# Activation energy in a closed volume

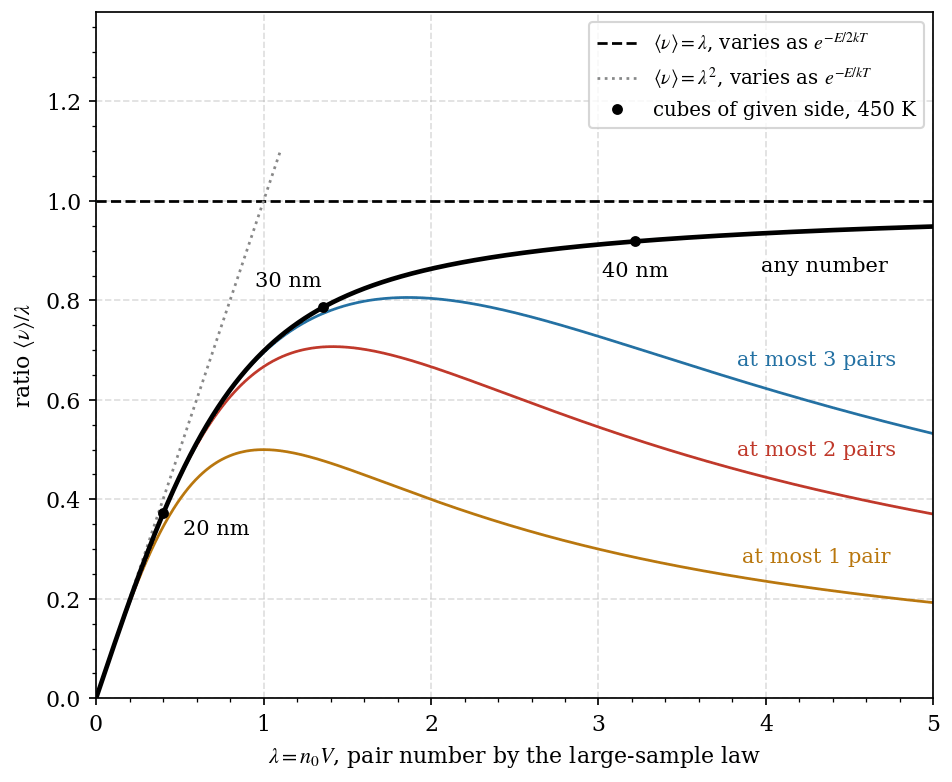

In a model chalcogenide glass, non-interacting charged defects form in pairs, one threefold and one onefold chalcogen, at energy $E=1.0$ eV per pair. A closed volume $V$ exchanges neither charge nor defects. Its mean pair number is $\langle\nu\rangle$; $n_0\propto e^{-E/2kT}$ is the large-sample pair density. Coloured curves cap the pair number artificially.

Let $r=\langle\nu\rangle/\lambda$ and $S=-d\ln\langle\nu\rangle/d(1/kT)$.

## Exercise

1. Relate $S$ to the logarithmic slope of $r(\lambda)$. Test the relation on the two straight lines.
2. Find $\langle\nu\rangle$ and $S$ at the orange maximum. What happens to its right?
3. What do the red and blue curves add, and what does removing the cap change?
4. Estimate $S$ for the 30 nm cube at 450 K from the black curve's heights at $\lambda=1$ and $\lambda=2$.

## Solution

**1.** Since $\langle\nu\rangle=\lambda r$ and $d\ln\lambda/d(1/kT)=-E/2$,

$$S=\frac E2\left(1+\frac{d\ln r}{d\ln\lambda}\right).$$

The dashed line has logarithmic slope 0, giving $E/2$; the dotted line has slope 1, giving $E$.

**2.** The maximum lies at $\lambda=1$, $r=0.5$, so $\langle\nu\rangle=0.5$: empty and occupied are equally likely. The curve is level, hence $S=E/2$, with never more than one pair present. To the right $r$ falls and $S<E/2$, because the volume is filling up.

**3.** Each extra permitted pair moves the maximum right and upward, postponing saturation. Every maximum again marks $S=E/2$. Without a cap, the black curve rises throughout the range drawn, so $S$ stays above $E/2$ and approaches it as the curve flattens.

**4.** The heights are about 0.70 and 0.86:

$$\frac{d\ln r}{d\ln\lambda}\approx\frac{\ln(0.86/0.70)}{\ln 2}\approx0.30,$$

$$S\approx0.5\,(1+0.30)\ \text{eV}=0.65\ \text{eV}.$$

This interval's logarithmic midpoint, $\lambda=\sqrt2$, lies close to the 30 nm dot. Coulomb attraction within pairs, omitted here, would lower $S$.